# How far an interstitial excess reaches beneath a mask in a thin silicon film

A silicon film of thickness $d$ lies on a buried oxide. Part of its top surface is an oxidising window, which injects silicon self-interstitials. The rest is covered by an inert mask. This guide derives the distance over which the excess dies away beneath the mask:

$$L=\sqrt{\frac{D\,d}{k_1+k_2}},\qquad \frac{(k_1+k_2)\,d}{D}\ll 1 .$$

At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

The coordinate $x$ runs along the film, with the mask edge at $x=0$ and the mask over $x>0$. The coordinate $z$ runs from the buried interface, $z=0$, to the masked interface, $z=d$. Nothing depends on the third coordinate.

Let $C$ be the interstitial concentration, $C^*$ its uniform equilibrium value, and $u=C-C^*$ the excess. The premises are:

1. The state is steady, and the diffusivity $D$ is uniform.
2. Interstitials are neither created nor destroyed inside the film.
3. Each interface beneath the mask absorbs a flux (number per area and time) proportional to the local excess: $k_1u$ at $z=0$ and $k_2u$ at $z=d$. The coefficients are constants with the dimension of velocity, $k_1,k_2\ge 0$, and they are not both zero. "Inert" means that the mask adds no source to this law.
4. The window holds the excess at the edge at a uniform value, $u(0,z)=u_0>0$.
5. The mask is wide: it is first treated as extending to $x\to\infty$, where $u$ stays bounded. Section 7 restores a finite width.

**Predict:** which differential equation and which two interface conditions follow? Watch the signs.

Fick's law gives the flux $-D\nabla u$. Without sources or sinks in the film its divergence vanishes, so

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}=0 .$$

At $z=0$ the outward direction is $-z$, so the outward flux is $+D\,\partial u/\partial z$. At $z=d$ it is $-D\,\partial u/\partial z$. Therefore

$$D\,\frac{\partial u}{\partial z}\Big|_{0}=k_1u(x,0),\qquad -D\,\frac{\partial u}{\partial z}\Big|_{d}=k_2u(x,d).$$

## 2. A balance across the thickness

Define the thickness average $\bar u(x)=\frac1d\int_0^d u\,dz$.

**Predict:** what remains when the diffusion equation is integrated from $z=0$ to $z=d$?

The first term gives $d\,\bar u''$. The second gives the difference of the slopes at the two interfaces, which the interface conditions supply. After multiplication by $D$,

$$D\,d\,\bar u''(x)=k_1u(x,0)+k_2u(x,d).$$

No approximation has entered. The equation is not yet closed, because its right side contains interface values and its left side contains the average.

Suppose for the moment that $u$ hardly varies across the film, so that both interface values can be replaced by $\bar u$. Then

$$D\,d\,\bar u''=(k_1+k_2)\,\bar u .$$

Its solutions are $e^{\pm x/L}$ with $L^2=Dd/(k_1+k_2)$. Boundedness removes the growing one, and the edge value fixes the amplitude:

$$\bar u(x)=u_0e^{-x/L}.$$

A particle count checks the length. The inflow through the edge, per unit length of edge, is $Dd\,u_0/L$. The total loss to the interfaces is $(k_1+k_2)\int_0^\infty u_0e^{-x/L}dx=(k_1+k_2)u_0L$. Equating the two returns the same $L$.

The replacement of the interface values still has to be earned. Sections 3 to 6 do this from the two-dimensional problem.

## 3. Modes across the film

Measure height by $\zeta=z/d$ and define the dimensionless losses

$$a=\frac{k_1d}{D},\qquad b=\frac{k_2d}{D},\qquad s=a+b=\frac{(k_1+k_2)d}{D}=\frac{d^2}{L^2}.$$

Try a product $u=X(x)Z(\zeta)$. Division of the diffusion equation by $XZ$ leaves a function of $x$ equal to a function of $\zeta$, so both are constant. Call the constant $\theta^2/d^2$:

$$X''=\frac{\theta^2}{d^2}X,\qquad Z''=-\theta^2Z,\qquad Z'(0)=aZ(0),\qquad Z'(1)=-bZ(1).$$

Primes on $Z$ denote derivatives with respect to $\zeta$.

**Predict:** can $\theta^2$ be negative or zero?

Multiply $-Z''=\theta^2Z$ by $Z$ and integrate by parts. The interface conditions turn the boundary terms into squares:

$$\theta^2\int_0^1Z^2d\zeta=\int_0^1Z'^2d\zeta+aZ(0)^2+bZ(1)^2 .$$

The right side is not negative. If it were zero, $Z$ would be constant, and since $a+b>0$ that constant would be zero. Hence $\theta^2>0$ for every mode, and the bounded factor is $X=e^{-\theta x/d}$ with $\theta>0$.

The solution that obeys the condition at $\zeta=0$ is, up to a factor,

$$Z=\cos\theta\zeta+\frac a\theta\sin\theta\zeta .$$

Inserting it into $Z'(1)+bZ(1)=0$ gives the equation for the allowed values:

$$(a+b)\cos\theta=\Big(\theta-\frac{ab}{\theta}\Big)\sin\theta .$$

Number its positive roots $\theta_0<\theta_1<\dots$. The slowest mode decays over the length $L_0=d/\theta_0$. The task is now to compare $L_0$ with $L$.

## 4. Trapping the slowest mode between two bounds

**Predict:** the identity for $\theta^2$ in Section 3 is a Rayleigh quotient. Which simple trial function gives an upper bound on $\theta_0^2$?

By the variational principle, $\theta_0^2$ is the minimum of

$$\frac{\int_0^1Z'^2d\zeta+aZ(0)^2+bZ(1)^2}{\int_0^1Z^2d\zeta}.$$

The constant function $Z=1$ gives the value $a+b$. Therefore

$$\theta_0^2\le s .$$

For a lower bound, use the shape of the slowest mode. By the Sturm oscillation theorem $Z_0$ has no zero inside the film, so it can be taken positive and scaled to have maximum 1.

- Since $Z_0''=-\theta_0^2Z_0<0$ inside the film, the slope decreases steadily from $aZ_0(0)\le a$ to $-bZ_0(1)\ge-b$.
- Hence $|Z_0'|\le\max(a,b)\le s$ throughout.
- No point is farther than one unit of $\zeta$ from the maximum, so $1-s\le Z_0\le1$.

For the slowest mode, this is the near-uniformity that Section 2 supposed.

**Predict:** how can it be turned into a lower bound on $\theta_0^2$?

Integrate $-Z_0''=\theta_0^2Z_0$ across the film:

$$\theta_0^2\int_0^1Z_0\,d\zeta=aZ_0(0)+bZ_0(1)\ge s(1-s).$$

The integral on the left is at most 1, so $\theta_0^2\ge s(1-s)$. For $s<1$ the two bounds combine into

$$L\;\le\;L_0\;\le\;\frac{L}{\sqrt{1-s}} .$$

As $s\to0$ the ratio $L_0/L$ tends to 1. This proves the decay length and shows why the controlling parameter is $s=(k_1+k_2)d/D$.

## 5. The first correction

The bounds give the limit. An expansion gives the leading difference. Put $y=\theta_0^2$ and rewrite the equation for the allowed values as

$$\frac{\sin\theta_0}{\theta_0}\,(y-ab)=s\cos\theta_0 .$$

Use $\sin\theta_0/\theta_0=1-y/6+\dots$ and $\cos\theta_0=1-y/2+\dots$. The bounds show that $y$ is of order $s$. Keeping all terms through second order in the losses,

$$y-ab-\frac{y^2}{6}=s-\frac{sy}{2}.$$

In the second-order terms $y$ may be replaced by $s$:

$$y=s+ab+\frac{s^2}{6}-\frac{s^2}{2}=s+ab-\frac{s^2}{3}.$$

Since $s^2=a^2+2ab+b^2$, this is

$$\theta_0^2=s-\frac{a^2-ab+b^2}{3}+O(s^3).$$

**Predict:** does this make the decay length longer or shorter than $L$?

Taking the inverse square root,

$$L_0=L\left[1+\frac{a^2-ab+b^2}{6s}+O(s^2)\right].$$

The length is longer, in agreement with $L\le L_0$. Because $a^2-ab+b^2=s^2-3ab\le s^2$, the displayed correction is at most $s/6$. It reaches that value when one interface reflects perfectly, so that $ab=0$.

The trapping of $L_0$ between two bounds in Section 4 is plotted as $L_0/L$ against $s$, with the smallest root $\theta_0$ computed for two fixed divisions of the loss, $a=b$ and $ab=0$. Both curves approach 1 as $s\to0$ and stay well below the upper bound at the larger values of $s$. Even at $s$ = 0.5, the thin-film length is exceeded by only 8.2 percent when one interface reflects, and by less when the losses are equal.

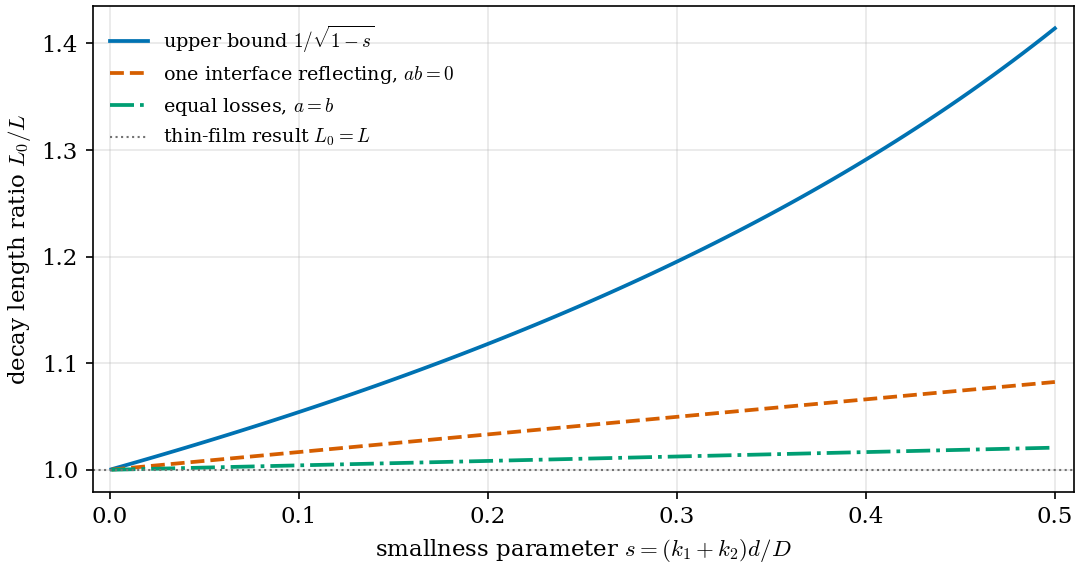

## 6. Why the other modes do not spoil the exponential

The edge condition requires a sum of modes. By the Sturm–Liouville theorem the $Z_n$ are orthogonal and complete, so the uniform edge value has the expansion $u_0=\sum_nA_nZ_n$ with

$$A_n=u_0\,\frac{\int_0^1Z_n\,d\zeta}{\int_0^1Z_n^2\,d\zeta}.$$

Attach the factor $e^{-\theta_nx/d}$ to each term and average over the thickness:

$$\frac{\bar u(x)}{u_0}=\sum_{n=0}^{\infty}P_ne^{-\theta_nx/d},\qquad P_n=\frac{\left(\int_0^1Z_n\,d\zeta\right)^2}{\int_0^1Z_n^2\,d\zeta}.$$

The weights are not negative. Parseval's theorem for the constant function 1 gives $\sum_nP_n=1$.

**Predict:** how much weight can the slowest mode lose to the others?

With $1-s\le Z_0\le1$ and $s<1$, we have $\int Z_0^2\le\int Z_0$. Thus

$$P_0\ge\int_0^1Z_0\,d\zeta\ge1-s .$$

All other modes together carry at most the weight $s$.

They also decay fast. For $a=b=0$ the modes are $\cos n\pi\zeta$, with $\theta_n=n\pi$. The loss terms add a non-negative amount to the Rayleigh quotient, and by the min–max theorem this cannot lower any eigenvalue. So $\theta_n\ge n\pi$, and

$$0\le\frac{\bar u(x)}{u_0}-P_0e^{-x/L_0}\le s\,e^{-\pi x/d}.$$

As $s\to0$ at fixed $x/L$, the right side vanishes, $P_0\to1$ and $L_0/L\to1$. What remains is

$$\boxed{\;\bar u(x)=u_0e^{-x/L},\qquad L=\sqrt{\frac{Dd}{k_1+k_2}}\;}$$

A non-uniform edge value would change the coefficients $A_n$. It would leave every $\theta_n$ unchanged, since the equation for the $\theta_n$ contains nothing about the edge.

**Predict:** the film is made four times as thick, with $D$, $k_1$ and $k_2$ fixed. What happens to $L$ and to the smallness parameter?

Since $L\propto\sqrt d$, the length doubles. Since $s\propto d$, the parameter grows fourfold.

## 7. How wide is a wide mask?

Let the mask have finite width $w$, with an identical window at its other edge. The reduced equation still holds, now with $\bar u(0)=\bar u(w)=u_0$.

**Predict:** which combination of $e^{x/L}$ and $e^{-x/L}$ respects the symmetry about $x=w/2$?

It is the hyperbolic cosine centred there:

$$\frac{\bar u(x)}{u_0}=\frac{\cosh[(w/2-x)/L]}{\cosh[w/(2L)]}=e^{-x/L}\;\frac{1+e^{-(w-2x)/L}}{1+e^{-w/L}} .$$

The last fraction exceeds 1 by less than $e^{-(w-2x)/L}$ for $0<x<w/2$. The single exponential therefore applies where $w-2x\gg L$. At the centre of the mask the two windows contribute equally, so a single exponential fails there however wide the mask is.

## 8. Illustration: a silicon-on-insulator film beside an oxidising window

Take a film of thickness 50 nm. The model uses an assumed diffusivity $D$ of 5 × 10⁻⁶ cm²/s, an assumed loss coefficient $k_1$ of 0.008 cm/s at the buried interface, and an assumed $k_2$ of 0.012 cm/s at the masked interface. The results below belong to this model.

**Predict:** which quantity should be computed first?

The smallness parameter comes first, since it decides whether the reduction may be used:

$$s=\frac{(k_1+k_2)d}{D}.$$

Its value is 0.0200. The decay length $L=d/\sqrt s$ is then 353.6 nm, or 7.07 film thicknesses.

Now test the reduction. The smallest root of the equation in Section 3 is $\theta_0$ = 0.14129, which gives $L_0$ = 353.9 nm. This exceeds $L$ by 0.093 percent. The first correction of Section 5 predicts 0.093 percent.

Finally, consider a point 1000 nm beneath the mask:

| Description | $\bar u/u_0$ |
|---|---|
| Thin-film exponential, $e^{-x/L}$ | 0.05911 |
| Slowest mode with its weight, $P_0e^{-x/L_0}$ | 0.05926 |
| Thin-film result, mask 4000 nm wide with windows at both edges | 0.05931 |

The second entry exceeds the first by 0.26 percent, and the third exceeds the first by 0.35 percent. In this model the excess at that point is thus about 5.9 percent of its value at the window edge.